# Remaining repopulation gain in a confined silicon sheet: a wrong count and its repair

Confinement and strain can both move electrons into the valleys that are light along the channel, and the electrons that confinement has already moved are no longer available to strain. The mobility gain that remains is calculated here for a model of an unstrained (001) silicon sheet, 5 nm thick, at 300 K.

**The first attempt, in Section 2, is wrong.** It carries the valley weights 2 : 4 of the three-dimensional crystal into the sheet without the two-dimensional mass factor, and it finds little more than half of the gain that the model allows. Every quantity that rests on this wrong count carries a tilde.

## 1. Model and conventions

The axes $x$, $y$, $z$ lie along [100], [010] and [001]. The sheet fills $0<z<W$, is unbounded in the plane and carries its current in the plane. The elementary charge is $q$, the Fermi level is $E_F$, and tensile strain is positive. The results hold under six premises.

1. **Valleys.** The conduction band has six independent parabolic valleys, two on each cubic axis, with equal minima in the unstrained, unconfined crystal. Each has two spin states, a mass $m_l$ along its own axis and a mass $m_t$ across it. The masses are assumed parameters: $m_l$ is 0.9 and $m_t$ is 0.2 times the free-electron mass. The numerical results therefore belong to the model.
2. **Confinement.** The faces are infinite barriers, and the potential between them is flat, with no gate field or space charge.
3. **Statistics.** The electrons obey Boltzmann statistics with one Fermi level. The driving field is weak, so the response is linear and the populations are those of equilibrium.
4. **Scattering.** One relaxation time $\tau$ applies to all valleys and energies, and strain leaves it unchanged.
5. **Strain.** Strain shifts each valley rigidly in energy, with the masses and $W$ held fixed. In the starting state the $x$ and $y$ valleys have equal shifts.
6. **Subbands.** Each valley contributes its lowest subband, except where a sum over subbands is written out.

The mass along $z$ sorts the valleys into a twofold group $\Delta_2$ and a fourfold group $\Delta_4$:

| Valley axis | Number of valleys | $m_x$ | $m_y$ | $m_z$ | Group |
|---|---|---|---|---|---|
| $z$ | 2 | $m_t$ | $m_t$ | $m_l$ | $\Delta_2$ |
| $x$ | 2 | $m_l$ | $m_t$ | $m_t$ | $\Delta_4$ |
| $y$ | 2 | $m_t$ | $m_l$ | $m_t$ | $\Delta_4$ |

The envelope functions $\sin(j\pi z/W)$, with $j=1,2,\dots$, vanish at both faces and have confinement energies $j^2\pi^2\hbar^2/(2m_zW^2)$. For $j=1$ the two groups have

$$E_2=\frac{\pi^2\hbar^2}{2m_lW^2},\qquad E_4=\frac{\pi^2\hbar^2}{2m_tW^2}.\tag{1}$$

Let $D_{\text{strain}}$ be the strain shift of the $\Delta_4$ valleys minus that of the $\Delta_2$ valleys. With energies measured from the bottom of the $\Delta_2$ valleys, the lowest subband edges lie at $E_2$ and $E_2+D$, where

$$D=\frac{\pi^2\hbar^2}{2W^2}\left(\frac1{m_t}-\frac1{m_l}\right)+D_{\text{strain}}.\tag{2}$$

In the unstrained model sheet $E_2$ is 16.7 meV and $E_4$ is 75.2 meV. The splitting $D$ is thus 58.5 meV, against a thermal energy $k_BT$ of 25.9 meV.

The sheet densities of the groups are $n_2$ and $n_4$, and $f_4=n_4/(n_2+n_4)$ is the share of $\Delta_4$. The **ceiling** $G$ is the least upper bound on the ratio of the mobility after further strain to the starting mobility. The **headroom** is $H=G-1$. Two abbreviations recur:

$$r=\frac{m_t}{m_l},\qquad b=\frac{1-r}{2}.$$

Here $r$ is 0.222 and $b$ is 0.389. The design question is whether strain can raise the mobility of this sheet by 10%.

## 2. The wrong attempt

**Step A (wrong).** In the unconfined crystal all six valleys hold equal numbers of electrons. The attempt concludes that each subband of each valley holds a common constant $C$ times its Boltzmann factor, so that the groups enter with the weights 2 and 4:

$$\tilde n_2=2C\,e^{-E_2/k_BT},\qquad \tilde n_4=4C\,e^{-(E_2+D)/k_BT}.\tag{3}$$

**Step B.** The constant cancels from the share of the fourfold group:

$$\tilde f_4=\frac{1}{1+\tfrac12\,e^{D/k_BT}}.\tag{4}$$

For the unstrained sheet this gives 0.172.

**Step C.** For current along $x$, the $\Delta_2$ electrons and half of the $\Delta_4$ electrons move with the mass $m_t$. The other half of the $\Delta_4$ electrons move with $m_l$. Each set has the mobility $q\tau/m_x$, and the average is

$$\tilde\mu=q\tau\left[\frac{1-\tilde f_4}{m_t}+\frac{\tilde f_4}{2}\left(\frac1{m_t}+\frac1{m_l}\right)\right]=\frac{q\tau}{m_t}\left(1-b\tilde f_4\right).$$

**Step D.** Emptying $\Delta_4$ raises the mobility to $q\tau/m_t$, so the ceiling is

$$\tilde G=\frac{1}{1-b\tilde f_4}.\tag{5}$$

**Wrong answer.** The ceiling comes out as 1.072, a headroom of 7.2%. The attempt declares the 10% target out of reach at any strain.

## 3. The symptom: a thick sheet that is not cubic

In the unstrained, unconfined crystal, cubic rotations carry the six valleys into one another. They share one minimum and one Fermi level, so each holds one sixth of the electrons. A valid counting rule must therefore give $f_4\to2/3$ when the unstrained sheet is made thick.

Equation (4) seems to pass this test, since $D\to0$ as $W\to\infty$ and the formula then returns $2/3$. But the energy of every subband falls as $1/W^2$, so that more and more subbands come within $k_BT$ of the lowest one. The thick limit has to be taken with all of them included.

For the unstrained sheet, define the subband sums of the two groups:

$$S_2=\sum_{j=1}^{\infty}e^{-j^2E_2/k_BT},\qquad S_4=\sum_{j=1}^{\infty}e^{-j^2E_4/k_BT}.\tag{6}$$

The rule of Step A gives every subband the same constant $C$. It therefore yields $\tilde n_2=2CS_2$, $\tilde n_4=4CS_4$ and

$$\tilde f_4^{\,\text{all}}=\frac{1}{1+\tfrac12\,S_2/S_4}.\tag{7}$$

The terms of each sum decrease with $j$. The sum therefore lies between the integrals of its term over $j$ from 1 to infinity and from 0 to infinity, and these two integrals differ by less than 1. The second is a Gaussian integral:

$$\int_0^\infty \exp\left(-\frac{j^2\pi^2\hbar^2}{2m_zW^2k_BT}\right)dj=W\Lambda(m_z),\qquad \Lambda(m)=\sqrt{\frac{mk_BT}{2\pi\hbar^2}}.\tag{8}$$

Thus $W\Lambda(m_z)-1<S<W\Lambda(m_z)$ for either sum $S$. As $W$ grows, the ratio $S_2/S_4$ tends to $\Lambda(m_l)/\Lambda(m_t)=\sqrt{m_l/m_t}$, and

$$\tilde f_4^{\,\text{all}}\;\longrightarrow\;\frac{1}{1+\tfrac12\sqrt{m_l/m_t}}.\tag{9}$$

With the model masses this limit is 0.485 instead of $2/3$. According to the attempt, each $z$ valley of an arbitrarily thick, unstrained crystal holds 2.12 times as many electrons as each $x$ or $y$ valley. That contradicts cubic symmetry.

The test involves neither $\tau$ nor the mobility, so the fault lies ahead of Steps C and D. The excess factor $\sqrt{m_l/m_t}$ shows that a ratio of masses is missing from the count.

## 4. The faulty line

The faulty line is equation (3), with its common constant $C$. To see where a common constant comes from, count the states for one direction of free motion with mass $m$. There are $dk/2\pi$ states per unit length in the interval $dk$, and their Boltzmann-weighted number is

$$\int_{-\infty}^{\infty}\frac{dk}{2\pi}\exp\left(-\frac{\hbar^2k^2}{2mk_BT}\right)=\Lambda(m),\tag{10}$$

with the same $\Lambda$ as in equation (8). A three-dimensional valley with its minimum at $E_c$ has three free directions. With spin, its density per unit volume is

$$n_{\text{3D}}=2\,\Lambda(m_x)\Lambda(m_y)\Lambda(m_z)\,e^{(E_F-E_c)/k_BT}.\tag{11}$$

The product $m_xm_ym_z$ equals $m_lm_t^2$ for every valley. The prefactor is therefore common to all six, and the weights are 2 : 4.

In the sheet, motion along $z$ is quantized, and the Boltzmann factor of the subband edge takes the place of the factor belonging to $z$. Two free directions remain. Their product $\Lambda(m_x)\Lambda(m_y)$ is proportional to $\sqrt{m_xm_y}$, which is $m_t$ for $\Delta_2$ and $\sqrt{m_lm_t}$ for $\Delta_4$.

Because the product of all three masses is fixed, the group that is heavier along $z$ is lighter in the plane. The attempt kept the first difference, which favors $\Delta_2$ through the splitting $D$. It dropped the second, which favors $\Delta_4$ through the number of states in each subband.

## 5. The mended derivation

### Populations

Applying equation (10) along $x$ and $y$, one subband of one valley with its edge at $E$ holds the sheet density

$$n=2\,\Lambda(m_x)\Lambda(m_y)\,e^{(E_F-E)/k_BT}=\frac{\sqrt{m_xm_y}\,k_BT}{\pi\hbar^2}\,e^{(E_F-E)/k_BT}.\tag{12}$$

Multiplying by the number of valleys in each group gives the replacement for equation (3):

$$n_2=2m_t\,\frac{k_BT}{\pi\hbar^2}\,e^{(E_F-E_2)/k_BT},\qquad n_4=4\sqrt{m_lm_t}\,\frac{k_BT}{\pi\hbar^2}\,e^{(E_F-E_2-D)/k_BT}.\tag{13}$$

The weights are $2:4\sqrt{m_l/m_t}$, which is 2 : 8.49 for the model masses. The Fermi level cancels from the ratio $n_2/n_4$, and

$$\boxed{f_4=\frac{1}{1+\tfrac12\sqrt{m_t/m_l}\;e^{D/k_BT}}}\tag{14}$$

### Mobility

In a field $\mathbf F$, the steady drift velocity of a valley has the components $v_i=-q\tau F_i/m_i$. Let the field lie in the plane at an angle $\theta$ to the $x$ axis, and define the mobility as the magnitude of the drift component along the field divided by the field strength. One valley then has the mobility

$$q\tau\left(\frac{\cos^2\theta}{m_x}+\frac{\sin^2\theta}{m_y}\right).$$

Let $f_x$ and $f_y$ be the shares of the $x$ and $y$ valley pairs, so that $f_x+f_y=f_4$. Averaging over the three pairs with the masses of Section 1 gives

$$\mu(\theta)=\frac{q\tau}{m_t}\left[1-(1-r)\left(f_x\cos^2\theta+f_y\sin^2\theta\right)\right].\tag{15}$$

In the starting state $f_x=f_y=f_4/2$. The angle drops out, and

$$\mu=\frac{q\tau}{m_t}\left(1-bf_4\right).\tag{16}$$

This confirms the form of Step C and extends it to every channel direction in the plane.

### Ceiling

Further strain may shift the three valley pairs by any amounts, equal or unequal. By premises 4 and 5 it acts on equation (15) through $f_x$ and $f_y$ alone. Both shares are non-negative and $r<1$, so the bracket cannot exceed 1, and no such strain raises the mobility above $q\tau/m_t$. That value is approached as $D\to\infty$, which empties $\Delta_4$. Dividing it by the starting mobility (16) gives

$$\boxed{G=\frac{1}{1-\tfrac12 f_4\left(1-m_t/m_l\right)}}\tag{17}$$

Here $f_4$ is the share before the further strain is applied. The relaxation time has cancelled. For the unstrained model sheet, equation (14) gives a share of 0.306, and equation (17) gives a ceiling of 1.135.

### The thick-sheet test repeated

Summing equation (12) over subbands, each of which moves rigidly with its valley, gives

$$f_4^{\text{all}}=\frac{1}{1+\tfrac12\sqrt r\,(S_2/S_4)\,e^{D_{\text{strain}}/k_BT}}.\tag{18}$$

Keeping the first term of each sum returns equation (14). In the thick, unstrained sheet $S_2/S_4\to1/\sqrt r$. The two mass factors cancel and $f_4^{\text{all}}\to2/3$, as cubic symmetry requires.

Equations (15) to (17) hold with this share too, because all subbands of a valley have the same in-plane masses and the same $\tau$. In the thick limit the ceiling is $1/(1-2b/3)=3/(2+r)$. The table compares equations (7) and (18) for unstrained model sheets at 300 K, with all subbands included.

| $W$ (nm) | Share, wrong count | Share, mended count | Headroom, mended count (%) |
|---|---|---|---|
| 3 | 0.00370 | 0.00781 | 0.3 |
| 5 | 0.153 | 0.278 | 12.1 |
| 10 | 0.388 | 0.573 | 28.7 |
| 20 | 0.447 | 0.631 | 32.5 |
| 100 | 0.479 | 0.661 | 34.6 |
| $\to\infty$ | 0.485 | 2/3 | 35.0 |

Read upward, the last column shows confinement using up the headroom: the thinner the sheet, the fewer electrons are left in $\Delta_4$ for strain to move.

## 6. The size of the error

### Share and headroom

For the unstrained sheet of 5 nm at 300 K, with one subband per valley, the two counts give:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Weights of $\Delta_2$ and $\Delta_4$ | 2 : 4 | 2 : 8.49 |
| Share in $\Delta_4$ | 0.172 | 0.306 |
| Starting mobility in units of $q\tau/m_t$ | 0.933 | 0.881 |
| Ceiling | 1.072 | 1.135 |
| Headroom (%) | 7.2 | 13.5 |

The attempt underestimates the share by 44% of its correct value. It loses 6.3 percentage points of headroom, which is 47% of what is available.

The sign of the error follows in general. Substituting the two shares into $H=bf_4/(1-bf_4)$ gives

$$\frac{\tilde H}{H}=\frac{(1-b)+\tfrac12\sqrt r\,e^{D/k_BT}}{(1-b)+\tfrac12\,e^{D/k_BT}}.\tag{19}$$

The right side is a weighted mean of 1 and $\sqrt r$, with the positive weights $1-b$ and $\tfrac12e^{D/k_BT}$. It lies between these two values, so the attempt understates the headroom at every finite $D$. As $D$ grows, the ratio falls toward $\sqrt r$, which is 0.471. In the present sheet it is 0.531.

### The error as a fictitious strain

Equation (4) is equation (14) with $D$ replaced by $D+\delta$, where

$$\delta=\frac{k_BT}{2}\ln\frac{m_l}{m_t}.\tag{20}$$

The wrong count thus acts as an extra splitting of 19.4 meV, independent of the thickness.

To express splittings as strains, let the valleys on axis $i$ shift by $\Xi_d(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})+\Xi_u\varepsilon_{ii}$, with an assumed deformation potential $\Xi_u$ of 9 eV. The term in $\Xi_d$ is common to all valleys and cancels from $D$. Apply a biaxial strain $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ with stress-free faces. Hooke's law then requires $C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0$, so that

$$D_{\text{strain}}=\Xi_u(\varepsilon-\varepsilon_{zz})=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon.\tag{21}$$

The sheet is given the elastic constants of bulk silicon, 165.64 GPa for $C_{11}$ and 63.94 GPa for $C_{12}$ (compiled values, Oses 2018). One percent of tensile strain then adds 159 meV to the splitting. The wrong count treats the unstrained sheet as though it already carried a biaxial tension of 0.122%, and it omits the gain that this much strain would deliver.

### The design verdict

If biaxial strain, which keeps $f_x=f_y$, lowers the share from $f_4$ to $f_4'$, equation (16) gives the mobility ratio $g=(1-bf_4')/(1-bf_4)$. With equation (21) for the splitting, the two counts predict these gains $g-1$:

| Biaxial tension (%) | Gain, wrong attempt (%) | Gain, mended (%) |
|---|---|---|
| 0.1 | 3.0 | 5.0 |
| 0.5 | 6.8 | 12.6 |
| 1 | 7.2 | 13.5 |

At 0.5% strain the mended gain already exceeds the supposed limit of the attempt.

For a target ratio $g$ with $1<g<G$, the required share follows by solving for $f_4'$. The required splitting follows because biaxial strain multiplies $1/f_4-1$ by $e^{D_{\text{strain}}/k_BT}$:

$$f_4'=\frac{1-g(1-bf_4)}{b},\qquad D_{\text{strain}}=k_BT\,\ln\frac{1/f_4'-1}{1/f_4-1}.\tag{22}$$

The 10% target needs, under biaxial strain, a share of 0.0798 and a strain splitting of 42.1 meV. A biaxial tension of 0.264% supplies it, so the model reaches the target that the attempt rejected.

The curve of the mended count crosses the 10% target at a tension of 0.264%, while the curve of the wrong count levels off below it. Both show the mobility gain $g-1$ against the biaxial tension $\varepsilon$ for the sheet of 5 nm at 300 K, with one subband per valley. As strain empties $\Delta_4$, they approach the headrooms of 13.5% and 7.2%, respectively.

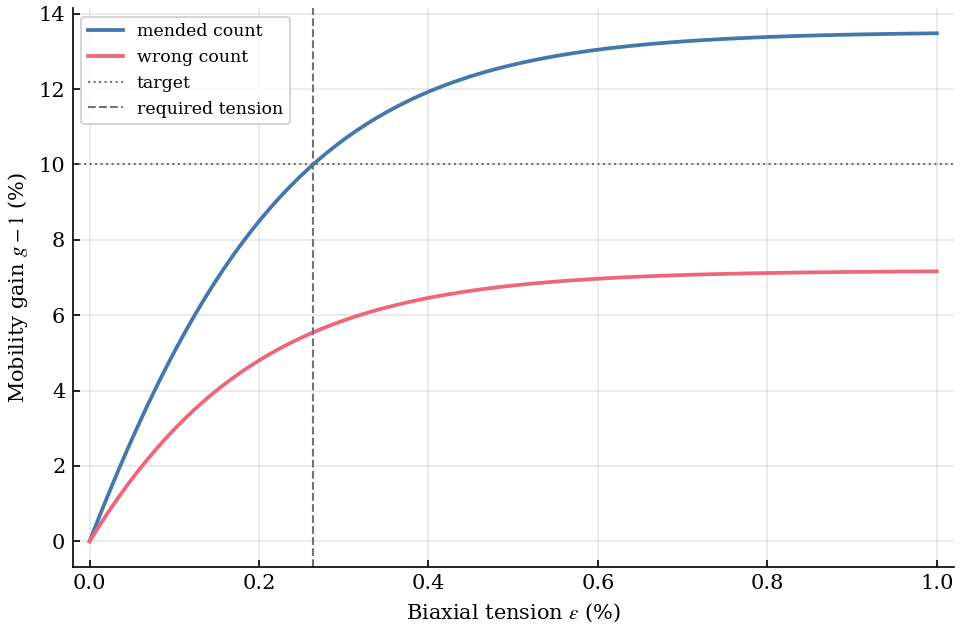

### The verdict with all subbands

The second $\Delta_2$ subband lies at $4E_2$, or 66.8 meV, which is below the lowest $\Delta_4$ subband at 75.2 meV. Equation (18) measures the effect of leaving it and the higher subbands out under premise 6. Including them lowers the share from 0.306 to 0.278 and the headroom from 13.5% to 12.1%. This change of 1.4 percentage points is smaller than the 6.3 points lost through the wrong weights.

Equation (22) applies to the summed share as well, and it puts the tension needed for the target at 0.329%. The wrong count with all subbands, equation (7), gives a headroom of 6.3% and still rejects the target. With one subband per valley or with all of them, the target lies below the ceiling of the model sheet, and the missing factor $\sqrt{m_l/m_t}$ in the weight of $\Delta_4$ reverses the verdict.